# Closer curve or better energy?

One electron is bound to a nucleus of charge 1, modelled with a single exponential orbital and exchange-only LSDA. With $\varepsilon$ the orbital energy after an amount $x$ has been removed, $F=-\varepsilon=dE/dx$, so the area under $F$ from 0 to $\delta$ is the energy cost $E(\delta)-E(0)$ in this model.

Two rules replace $F$ by something easier to integrate. The midpoint rule, $\delta F(\delta/2)$, uses the tangent line at $\delta/2$. The two-point rule, $\frac{\delta}{4}[F(0)+3F(2\delta/3)]$, uses a parabola that meets $F$ at 0 and touches it at $2\delta/3$.

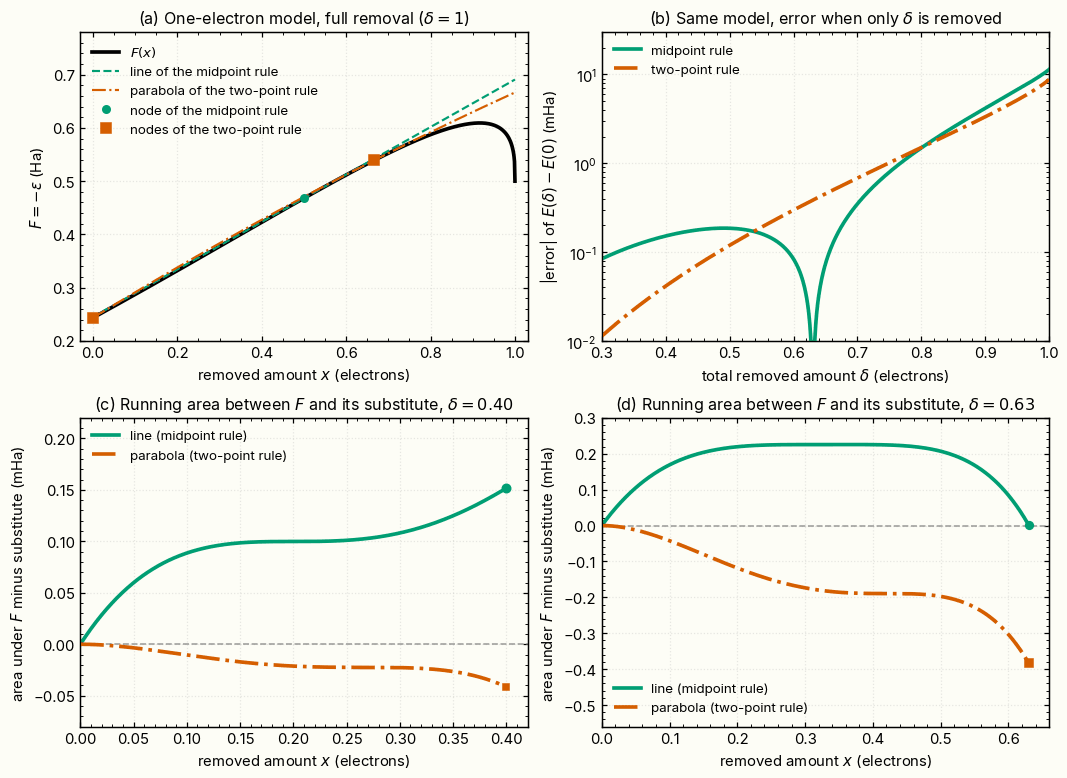

**Question.** Take $\delta=0.63$, panel (d). Let "closer" mean a smaller unsigned area $\int_0^\delta|F-\text{substitute}|\,dx$. Which statement holds?

- **A.** The line is closer, and the midpoint rule gives the better energy.
- **B.** The parabola is closer, yet the midpoint rule gives the better energy.
- **C.** The line is closer, yet the two-point rule gives the better energy.
- **D.** The parabola is closer, and the two-point rule gives the better energy.

**Answer: B.** The unsigned area is the total vertical travel of a running-area curve; the energy error is only its end point. The teal curve climbs to its plateau and comes back down, so the plateau height counts twice: about 0.45 mHa of travel. The orange curve never turns back, and travels about 0.38 mHa. The line fits worse, but its surplus and deficit cancel.

**Why the others fail**

- **A** infers a close fit from a small final error. The teal descent removes the error but adds to the unsigned area.
- **C** gets both comparisons backwards: teal travels farther and ends nearer zero.
- **D** assumes that the closer curve must integrate better. That works in panel (c), where neither curve turns back, so travel and final error coincide.

Panel (b) shows how far the midpoint rule's advantage extends: only between the two crossings. On either side, including full removal, the two-point rule wins over the range drawn.